Question: Where does Husimi's generating function come from, and why does it contain a reflection coefficient?

I have noninteracting Na atoms in a harmonic trap, and I decompress one axis from ω₁/2π = 200 Hz to ω₂/2π = 20 Hz in a time τ = 5 ms. I want the probability P(m,n) that an atom starting in level m of the tight trap ends in level n of the loose one. Husimi's formula gives all of these through a single reflection coefficient. What is being reflected? Can the formula be derived in two independent ways, and what does each way assume?

Answer

The reflected object is a solution of the classical equation of motion, with time playing the part of the coordinate.

SETUP AND STATEMENT

Take one axis of the trap, with a fixed centre and atomic mass M:

H(t) = p²/(2M) + ½Mω²(t)x².

Let ω = ω₁ > 0 for t ≤ 0 and ω = ω₂ > 0 for t ≥ τ. In between, ω²(t) is real, bounded and piecewise continuous. Write |m;1⟩ and |n;2⟩ for the eigenstates of the initial and final traps, and U for the evolution operator from 0 to τ. Define

A(m,n) = ⟨n;2|U|m;1⟩,  P(m,n) = |A(m,n)|²,

G(u,v) = Σ uᵐ vⁿ P(m,n),

where the sum runs over all m, n ≥ 0 and u, v are real with |u|, |v| < 1. Since 0 ≤ P ≤ 1, the series converges there and can be differentiated term by term.

With a prime for d/dt and a star for complex conjugation, the classical equation is

ε″ + ω²(t)ε = 0.  (1)

Choose the solution with

ε = exp(−iω₁t)/√ω₁  for t ≤ 0,
ε = [α exp(−iω₂(t−τ)) + β* exp(iω₂(t−τ))]/√ω₂  for t ≥ τ.  (2)

This defines α and β. Because ω² is real, the Wronskian Im(εε′*) is constant. It equals 1 before the ramp and |α|² − |β|² after it, so

|α|² − |β|² = 1.  (3)

Read t as a position. Then (1) is a stationary Schrödinger equation with local wavenumber ω(t), and (2) is a scattering state. A wave arrives from the right with flux |α|², is reflected with flux |β|², and is transmitted with flux 1. The reflection coefficient R and Husimi's parameter Q are

R = |β|²/|α|² < 1,  Q = |α|² + |β|² = (1+R)/(1−R).

The result to be proved is

G = √( 2 / [Q(1−u²)(1−v²) + (1+u²)(1+v²) − 4uv] ).  (4)

The square bracket equals (Q+1)(1+u²v²) − (Q−1)(u²+v²) − 4uv. Inserting Q+1 = 2/(1−R) and Q−1 = 2R/(1−R) gives the equivalent form

G = √( (1−R) / [(1−uv)² − R(u−v)²] ).  (5)

ROUTE 1: LADDER OPERATORS AND A RECURRENCE

Step 1. Evolve the lowering operator.

The lowering operators of the initial and final traps are

a = √(Mω₁/2ħ) [x + ip/(Mω₁)],  c = √(Mω₂/2ħ) [x + ip/(Mω₂)].

The Heisenberg equations are linear, so the operator x(t) obeys (1). The solution with the right values of x and p at t = 0 is

x(t) = √(ħ/2M) [ε(t)a + ε*(t)a†],  p(t) = Mx′(t).

Inserting (2) at t = τ into the definition of c gives U†cU = αa + βa†. Multiply this relation and its adjoint by U from the left:

cU = U(αa + βa†),  c†U = U(α*a† + β*a).  (6)

Step 2. Take matrix elements.

Abbreviate f = √m A(m−1,n) and g = √n A(m,n−1), with f = 0 for m = 0 and g = 0 for n = 0. Between ⟨n;2| and |m;1⟩, the relations (6) read

√(n+1) A(m,n+1) = αf + β√(m+1) A(m+1,n),
g = α*√(m+1) A(m+1,n) + β*f.

Solve the second for A(m+1,n), substitute into the first, and use (3):

α*√(m+1) A(m+1,n) = g − β*f,
α*√(n+1) A(m,n+1) = f + βg.  (7)

Step 3. Remove the phases.

Add the squared moduli of the two lines of (7). The cross terms are −2Re(β*fg*) and +2Re(β*fg*), and they cancel. The right side becomes (1+|β|²)(|f|²+|g|²), and 1+|β|² = |α|² divides out:

(m+1)P(m+1,n) + (n+1)P(m,n+1) = mP(m−1,n) + nP(m,n−1).  (8)

The ramp has dropped out of this recurrence. Multiplying by uᵐvⁿ and summing gives ∂G/∂u + ∂G/∂v = u ∂(uG)/∂u + v ∂(vG)/∂v, that is,

(1−u²) ∂G/∂u + (1−v²) ∂G/∂v = (u+v)G.  (9)

Step 4. Solve along characteristics.

Put u = tanh σ and v = tanh ρ. Equation (9) becomes

∂G/∂σ + ∂G/∂ρ = (tanh σ + tanh ρ)G.

Hence G/(cosh σ cosh ρ) = G√((1−u²)(1−v²)) is constant along each line of fixed ρ − σ. Label such a line by

ζ = tanh(ρ−σ) = (v−u)/(1−uv).

It meets u = 0 at v = ζ, where the constant has the value G(0,ζ)√(1−ζ²). Since 1−ζ² = (1−u²)(1−v²)/(1−uv)², we get

G(u,v) = G(0,ζ)/(1−uv).  (10)

The transitions out of the ground state therefore determine all the others.

Step 5. Find the ground-state row.

For m = 0 we have f = 0, and the second line of (7) gives P(0,1) = 0 and, for n ≥ 1,

P(0,n+1) = R [n/(n+1)] P(0,n−1).

The odd levels stay empty, and iteration gives P(0,2k) = P(0,0) Rᵏ (2k)!/(4ᵏ k!²). By the binomial series,

G(0,ζ) = P(0,0)/√(1−Rζ²).

The probabilities out of the ground state sum to 1, so P(0,0) = √(1−R). Substituting into (10),

G = √(1−R) / [(1−uv)√(1−Rζ²)] = √( (1−R) / [(1−uv)² − R(v−u)²] ),

which is (5).

ROUTE 2: AN OVERLAP OF TWO GAUSSIANS IN PHASE SPACE

Step 1. Write G as a trace.

Introduce the operators

B = Σ uᵐ |m;1⟩⟨m;1|,  C = Σ vⁿ |n;2⟩⟨n;2|.

Then G = Tr(UBU†C). The Weyl symbol of an operator is the Fourier transform of its position kernel. For B,

K(x,y) = ⟨x + y/2|B|x − y/2⟩,  W_B(x,p) = ∫ K(x,y) exp(−ipy/ħ) dy.

For two Hilbert–Schmidt operators, Parseval's theorem gives the trace of their product as the integral of the product of their symbols with the measure dx dp/(2πħ). Both B and C qualify, because Σu²ᵐ and Σv²ⁿ converge.

Step 2. Find the symbols.

For a trap of frequency ω use the scaled coordinates

ξ = x√(Mω/ħ),  η = p/√(Mħω),  z = (ξ,η),

for which dx dp/ħ = dξ dη. Mehler's formula for the normalised oscillator functions φₘ is

Σ uᵐ φₘ(ξ₁)φₘ(ξ₂) = exp( −[(1+u²)(ξ₁²+ξ₂²) − 4uξ₁ξ₂]/[2(1−u²)] ) / √(π(1−u²)).

With ξ₁ = ξ + s/2 and ξ₂ = ξ − s/2, the exponent is −λξ² − s²/(4λ), where λ = (1−u)/(1+u) > 0. The Fourier integral over s turns exp(−s²/(4λ)) into √(4πλ) exp(−λη²). Treating C in the same way,

W_B = [2/(1+u)] exp(−λ|z₁|²),
W_C = [2/(1+v)] exp(−μ|z₂|²),  (11)

where μ = (1−v)/(1+v), and z₁ and z₂ are scaled with ω₁ and ω₂ respectively.

Step 3. Evolve the symbol.

The evolving operator B obeys the von Neumann equation. In its kernel the potential enters through the difference

½Mω²[(x + y/2)² − (x − y/2)²] = Mω²xy,

so that

iħ ∂K/∂t = −(ħ²/M) ∂²K/∂x∂y + Mω²xyK.

Under the Fourier transform, ∂/∂y becomes ip/ħ and y becomes iħ ∂/∂p. The symbol W therefore obeys

∂W/∂t + (p/M) ∂W/∂x − Mω²x ∂W/∂p = 0.  (12)

This is the classical Liouville equation, so W is constant along classical trajectories. These are linear in their initial data: a point z₁ at t = 0 moves to z₂ = Sz₁ at t = τ, with a real 2×2 matrix S. The flow has zero divergence and both scalings have the same area element, so det S = 1.

Step 4. Do the overlap integral.

Use the initial point z₁ as the integration variable. With (11), and with 𝟙 for the unit matrix,

G = 4/[(1+u)(1+v)] × ∫ exp[−z₁ᵀ(λ𝟙 + μSᵀS)z₁] d²z₁/(2π).

The matrix in the exponent is positive definite, and the Gaussian integral gives

G = 2 / [(1+u)(1+v) √det(λ𝟙 + μSᵀS)].

For a 2×2 matrix with det S = 1, the determinant is λ² + μ² + 2qλμ, where q = ½Tr(SᵀS). Multiplying it by (1+u)²(1+v)² gives

(1−u)²(1+v)² + (1+u)²(1−v)² + 2q(1−u²)(1−v²)
= 2[(1+u²)(1+v²) − 4uv + q(1−u²)(1−v²)].

This yields (4) with q in place of Q.

Step 5. Identify q.

Since S is real and linear, it also propagates the complex solution ε, whose scaled vector is proportional to (ε√ω, ε′/√ω). By (2),

S (1, −i)ᵀ = (α + β*, −i(α − β*))ᵀ.

The squared norm of the left side is the sum of the squares of all four entries of S, which is Tr(SᵀS). That of the right side is 2(|α|² + |β|²). Thus

q = ½Tr(SᵀS) = |α|² + |β|² = Q,  (13)

which completes the second proof.

CONSEQUENCES

Setting u = 0 in (5) and expanding in v gives

P(0,2k) = (2k)! Rᵏ √(1−R) / (4ᵏ k!²).  (14)

The symmetry G(u,v) = G(v,u) gives P(m,n) = P(n,m). The symmetry G(−u,−v) = G(u,v) forbids transitions with odd n − m. For R = 0 we have G = 1/(1−uv), so every atom keeps its quantum number.

For the mean final level, take 0 ≤ u < 1 and let v rise to 1, which monotone convergence permits. The square bracket in (4) tends to 2(1−u)², and its v derivative tends to 2(1−u)² − 2Q(1−u²). Hence G → 1/(1−u) and

∂G/∂v + G/2 → Q(1+u)/[2(1−u)²] = Q Σ (m + ½)uᵐ.

Comparing powers of u, an atom that starts in level m has

⟨n + ½⟩ = Q(m + ½).  (15)

For any initial mixture of levels with finite mean energy E₁, the final mean energy is then E₂ = Q(ω₂/ω₁)E₁. Since Q ≥ 1, the ratio E₂/E₁ is at least ω₂/ω₁.

YOUR SODIUM TRAP

The mass is absent from (1), so it does not affect the probabilities. With M = 23 amu it sets the ground-state rms widths √(ħ/2Mω), which are 1.05 μm before and 3.31 μm after the ramp.

To fix the shape of the ramp, let 1/ω grow linearly:

1/ω(t) = 1/ω₁ + γt,  γ = (1/ω₂ − 1/ω₁)/τ.

Scale ξ and η with the instantaneous ω, and use the phase θ = ∫ω dt as the independent variable. Since ω′/ω² = −γ, the classical equations become

dξ/dθ = η − γξ/2,  dη/dθ = −ξ + γη/2.

Their constant coefficient matrix J satisfies J² = −κ²𝟙, with κ = √(1 − γ²/4) real for γ < 2. The total phase is Θ = ln(ω₁/ω₂)/γ, so S = 𝟙 cos κΘ + (J/κ) sin κΘ. Equation (13) gives

Q = 1 + γ² sin²(κΘ)/(2κ²).  (16)

Your values give γ = 1.43, Q = 2.71 and R = 0.461. For an atom starting in the ground state, (14) and (15) give

P(0,0) = 0.734,  P(0,2) = 0.169,  P(0,4) = 0.0585,  ⟨n⟩ = 0.855.

The energy ratio is E₂/E₁ = 0.271, against the lower bound 0.100. In a sudden jump x and p are unchanged, so S is diagonal with entries √(ω₂/ω₁) and √(ω₁/ω₂). Then Q = ½(ω₁/ω₂ + ω₂/ω₁) = 5.05.

By (16), the reflection vanishes when κΘ is a positive multiple of π. The first such duration is

τ = (1/ω₂ − 1/ω₁) √(¼ + π²/ln²(ω₁/ω₂)) = 10.4 ms.

A ramp of this shape and duration preserves every level population and reaches the lower bound on the energy.

The reflection falls steeply from R = 0.461 at your τ = 5 ms to zero at 10.4 ms, and then returns in ever weaker lobes between the later zeros. The curves follow from (16) for ramps with 1/ω linear in time, from 200 Hz to 20 Hz, over durations for which γ < 2. The probability of leaving the ground state, 1 − P(0,0) = 1 − √(1−R), vanishes at the same durations and is close to R/2 where the reflection is weak.

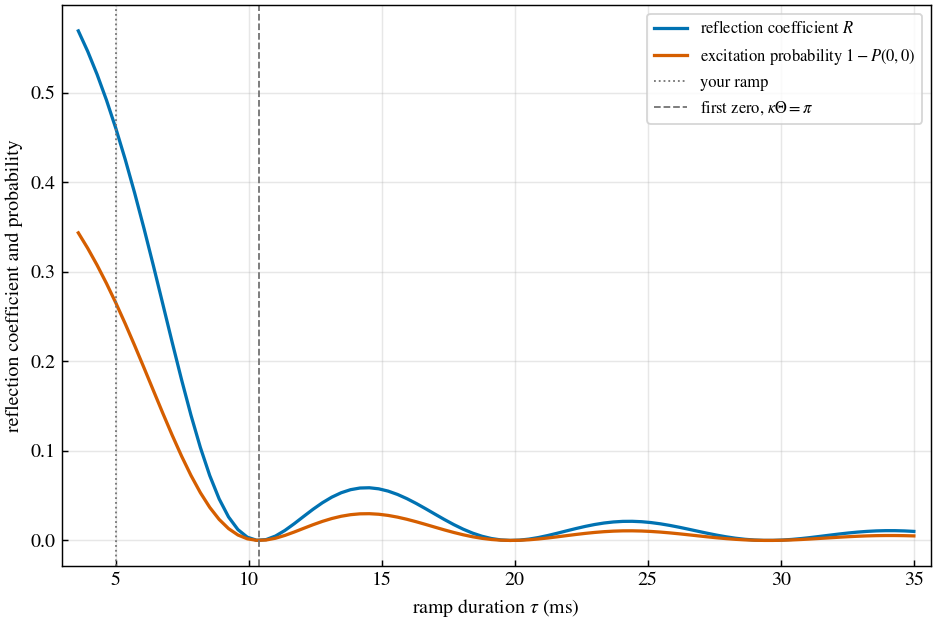

WHAT EACH ROUTE ASSUMES

Both routes assume unitary evolution of one particle in a quadratic potential with a fixed centre, and constant positive frequencies before and after the ramp. They share the classical definitions (1)–(3), and neither uses a result of the other. Neither requires a slow ramp or a positive ω² during it.

Route 1 uses the quadratic potential to make the Heisenberg equations linear, which gives (6). It then needs the ladder algebra, with one complete ladder of states in each trap, and the Wronskian relation (3). It uses no wave functions. The recurrence (8) is the same for every ramp, R enters through the ground-state row, and conservation of probability supplies the constant √(1−R).

Route 2 uses the quadratic potential to make the potential difference linear in y, which gives (12). It then needs Mehler's formula, the trace rule for Weyl symbols and det S = 1. The operators B and C serve to generate the sum, so no thermal or Gaussian initial state is assumed. No transition amplitude is computed, and the normalisation G → 1/(1−u) as v → 1 comes out as a result.

Finally, averaging P(m,n) over initial populations presupposes a state diagonal in m, such as a thermal state. For a general state of finite energy, (6) gives

⟨n + ½⟩ = Q⟨a†a + ½⟩ + 2Re(αβ*⟨a²⟩),

with the averages on the right taken at t = 0. The relation E₂ = Q(ω₂/ω₁)E₁ therefore holds for every such state with ⟨a²⟩ = 0.